Athermal jump rate of the Bourgoin–Corbett mechanism: solution

Result to be derived

A defect switches between two charge states. The stable site of each state is the saddle point of the other. With cₙ, cₚ the capture coefficients for electrons and holes, n, p the carrier densities and eₙ, eₚ the emission rates, the number of complete charge cycles per unit time is

ν = (cₙn + eₚ)(cₚp + eₙ) / (cₙn + eₚ + cₚp + eₙ).

Half-jumps of length l then give the diffusion coefficient D = l²(2ν)/6. For a ν independent of temperature, D exceeds the thermal diffusion coefficient of one fixed charge state below

T* = Eₘ / [k ln(2ν₀/ν)].

Premises and conventions

P1. The filled state F has one electron more than the empty state E. F is stable at sites X, and E is stable at sites Y. Sites X and Y alternate with spacing l on a straight line. Each X is a first-order saddle of E, and each Y is a first-order saddle of F.

P2. After a charge change the defect stands on a saddle. It slides to one of the two neighbouring sites with probability 1/2 each, independently of its history. The slide is short compared with the waiting time for the next charge change.

P3. Charge changes are independent random events with constant rates. Light acts by setting n and p; direct optical ionisation of the defect is excluded.

P4. Carriers are non-degenerate. The internal statistical weights of F and E, including spin and vibrations, are equal. Emission rates keep their equilibrium values at the lattice temperature T.

P5. D is defined by ⟨R²⟩ = 6Dt at long times t, where R is the displacement vector. This D is one third of the trace of the diffusion tensor. For motion along one line, the coefficient along that line is 3D.

Step 1. Why no migration barrier has to be climbed

Let U_F and U_E be the energies of the two states as functions of position. Write

U_F(Y) = U_F(X) + Eₘ,  U_E(X) = U_E(Y) + Eₘ′,

where Eₘ and Eₘ′ are the migration barriers of F and E. The charge transition level is E_t = U_F(X) − U_E(Y). The band edges are E_c and E_v.

Electron capture takes place at Y, the stable site of E. The energy before capture is U_E(Y) + E_c. The energy after capture, at the same position, is U_F(Y) = U_E(Y) + E_t + Eₘ. The energy released at fixed position is therefore

Δₙ = E_c − E_t − Eₘ.

Hole capture takes place at X. The energy before capture is U_F(X) − E_v, since an electron is missing at the valence band edge. The energy after capture is U_E(X) = U_F(X) − E_t + Eₘ′. The energy released is

Δₚ = E_t − E_v − Eₘ′.

If Δₙ > 0 and Δₚ > 0, both captures release energy without prior motion of the defect, and the slide that follows each capture runs downhill. The barriers Eₘ and Eₘ′ are then supplied by the electronic energy.

Step 2. Rates of the two charge changes

E becomes F when it captures an electron from the conduction band or emits a hole to the valence band. F becomes E when it captures a hole or emits an electron. Rates of independent alternative processes add:

α = cₙn + eₚ for E → F,
β = cₚp + eₙ for F → E.

Step 3. The charge-cycle rate

Let f(t) be the probability of state F. Gain minus loss gives

df/dt = α(1 − f) − βf.

For a defect that starts in E, f(0) = 0 and

f(t) = [α/(α + β)] [1 − e^(−(α+β)t)].

The mean number of charge changes per unit time is α(1 − f) + βf. Inserting f and integrating from 0 to t gives the mean number of changes:

⟨N(t)⟩ = 2αβt/(α + β) + [α(α − β)/(α + β)²] [1 − e^(−(α+β)t)].

The second term stays bounded, so ⟨N⟩/t tends to 2αβ/(α + β). One cycle contains two changes. Hence

ν = αβ/(α + β),

which is the stated rate once α and β are inserted.

The waiting times confirm this. The mean wait in E is 1/α and the mean wait in F is 1/β, so the mean cycle time is 1/ν = 1/α + 1/β. The slower of the two changes limits the cycle: ν lies between one half of the smaller rate and the smaller rate itself.

Step 4. The injection limit

In equilibrium with Fermi level μ, P4 gives f/(1 − f) = exp[(μ − E_t)/kT]. The electron density is n = N_c exp[−(E_c − μ)/kT], and the hole density is p = N_v exp[−(μ − E_v)/kT], with N_c and N_v the effective densities of states. Detailed balance requires each process to cancel its reverse:

cₙn(1 − f) = eₙf,  cₚpf = eₚ(1 − f).

Solving for the emission rates gives

eₙ = cₙN_c exp[−(E_c − E_t)/kT],
eₚ = cₚN_v exp[−(E_t − E_v)/kT].

Under injection, n and p are set by the light. Without emission the cycle rate is

ν_inj = cₙn cₚp/(cₙn + cₚp).

The error of this limit can be bounded. Let z be the larger of eₚ/(cₙn) and eₙ/(cₚp). The derivative ∂ν/∂α = β²/(α + β)² is positive, and by symmetry so is ∂ν/∂β. Thus ν grows with both rates. Moreover, multiplying both rates by 1 + z multiplies ν by 1 + z. Since α ≤ (1 + z)cₙn and β ≤ (1 + z)cₚp,

ν_inj ≤ ν ≤ (1 + z)ν_inj.

The injection formula follows for z → 0.

Step 5. From charge changes to diffusion

Each charge change produces one half-jump. After N changes the displacement is R = l u Σ sᵢ, where u is the unit vector along the line and each sᵢ is +1 or −1. By P2, ⟨sᵢsⱼ⟩ = 0 for i ≠ j, while sᵢ² = 1. The directions are also independent of the number of changes. Therefore

⟨R²⟩ = l²⟨N⟩ → 2νl²t,

and the definition in P5 gives

D = l²(2ν)/6 = νl²/3.

Step 6. Check with the full rate equations

Let P_F(x) and P_E(x) be the probabilities of finding the defect in each state at position x on the line. Then

dP_F(x)/dt = −βP_F(x) + (α/2)[P_E(x + l) + P_E(x − l)],
dP_E(x)/dt = −αP_E(x) + (β/2)[P_F(x + l) + P_F(x − l)].

Solutions proportional to exp(iqx + λt) require

(λ + β)(λ + α) − αβ cos²(ql) = 0,

or λ² + (α + β)λ + αβ sin²(ql) = 0. The root that vanishes at q = 0 is

λ = −(α + β)/2 + √[(α + β)²/4 − αβ sin²(ql)].

Its expansion begins with −[αβ/(α + β)]l²q² = −νl²q². Diffusion along a line has λ = −D_line q² at small q, so D_line = νl². The two transverse components are zero. One third of the trace is νl²/3, in agreement with Step 5.

Step 7. Comparison with thermal diffusion

Now hold the defect in state F. It moves from X over the saddle Y to the next X, a full jump of length 2l. Let the total jump rate, both directions together, be

Γ = ν₀ exp(−Eₘ/kT),

with ν₀ and Eₘ independent of temperature and successive jumps uncorrelated. Then

D_th = (2l)²Γ/6 = 2l²Γ/3.

One charge cycle contributes 2l² to the mean square displacement, whereas one thermal jump contributes 4l². The condition D > D_th therefore reads ν > 2Γ, or

exp(−Eₘ/kT) < ν/(2ν₀).

For ν < 2ν₀ the logarithm of the right side is negative. Taking logarithms and solving for T gives

T < T* = Eₘ/[k ln(2ν₀/ν)].

Because Γ rises with T, a temperature-independent ν gives one crossing. If ν depends on T, the crossing condition is the implicit equation T = Eₘ/[k ln(2ν₀/ν(T))].

Step 8. Illustration: Ga interstitial in GaN under illumination

The Ga interstitial is modelled by two charge states that are assumed to satisfy P1 to P4. The lattice temperature is 300 K, and illumination maintains n = 10¹⁵ cm⁻³ and p = 10¹⁵ cm⁻³. The band gap is 3.44 eV at 300 K (compiled value, Wing 2021). All other parameters are assumed:

E_c − E_t = 1.2 eV
Eₘ = 0.9 eV and Eₘ′ = 0.7 eV
cₙ = 10⁻⁸ cm³/s and cₚ = 10⁻⁹ cm³/s
N_c = 2 × 10¹⁸ cm⁻³ and N_v = 4 × 10¹⁹ cm⁻³ at 300 K
l = 0.15 nm
ν₀ = 10¹³ s⁻¹
slide time after a charge change = 1 ps

Energy condition. Step 1 gives Δₙ = 0.30 eV and Δₚ = 1.54 eV. Both are positive, so both captures release energy at fixed position.

Cycle rate. The capture rates are cₙn = 1.00 × 10⁷ s⁻¹ and cₚp = 1.00 × 10⁶ s⁻¹. The product of the slide time and the faster rate is 1.0 × 10⁻⁵, consistent with P2. The emission bound of Step 4 is z = 1.4 × 10⁻¹⁶, so the injection formula applies:

ν = 9.09 × 10⁵ s⁻¹.

The mean cycle time is 1.10 μs.

Diffusion. The athermal coefficient is

D = l²(2ν)/6 = 6.82 × 10⁻¹¹ cm²/s.

After 1 s of illumination the root-mean-square displacement is √(6Dt) = 202 nm.

Thermal comparison. At 300 K the thermal jump rate is Γ = 0.00760 s⁻¹, and D_th = 1.14 × 10⁻¹⁸ cm²/s. The ratio D/D_th is 5.98 × 10⁷.

Crossover. With n, p, cₙ and cₚ held constant as the temperature changes,

T* = 618 K.

Below T* the athermal coefficient D exceeds the thermal coefficient D_th of the filled state, and above T* the order is reversed. Both are plotted against the lattice temperature, with n = 10¹⁵ cm⁻³, p = 10¹⁵ cm⁻³, Eₘ = 0.9 eV and the other parameters held at the values above. D, taken in the injection limit, stays constant, while D_th rises by many orders of magnitude and crosses it at T*.

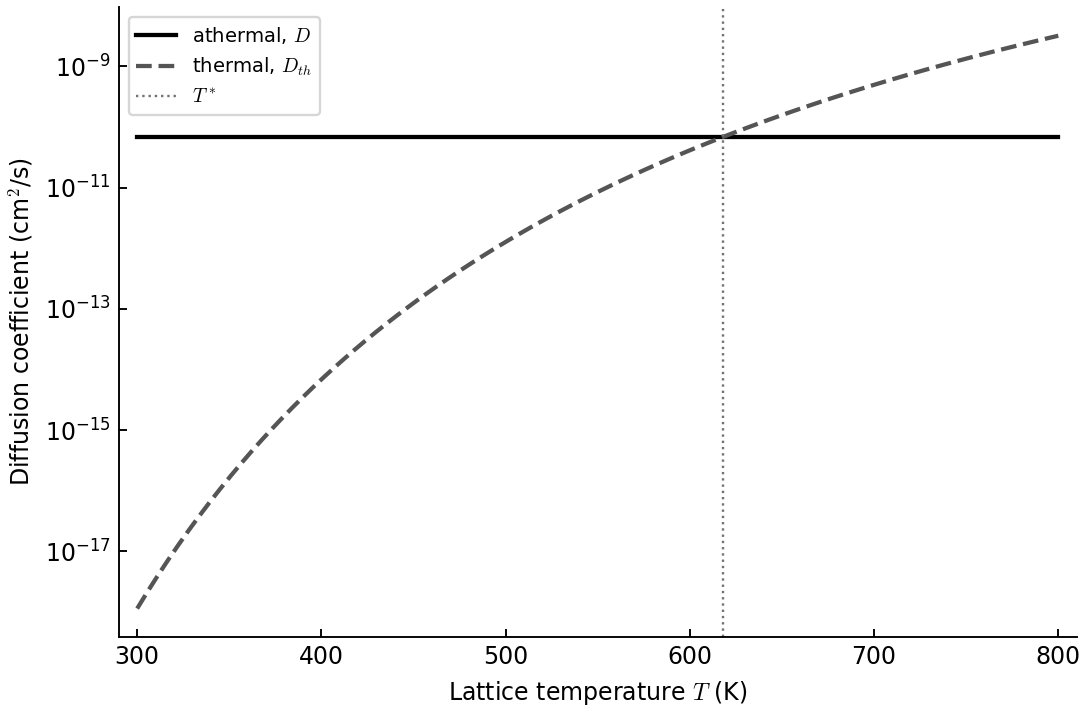

To include emission, let N_c and N_v scale as T^(3/2), as for parabolic bands with fixed masses, and hold the band gap and E_c − E_t at the values above. Solving the implicit equation of Step 7 with the full ν(T) then gives 618 K.

In this model, the illuminated interstitial at 300 K diffuses faster by charge cycling than by thermal jumps in the filled state. The crossover temperature and the diffusion coefficients are results of the assumed parameters.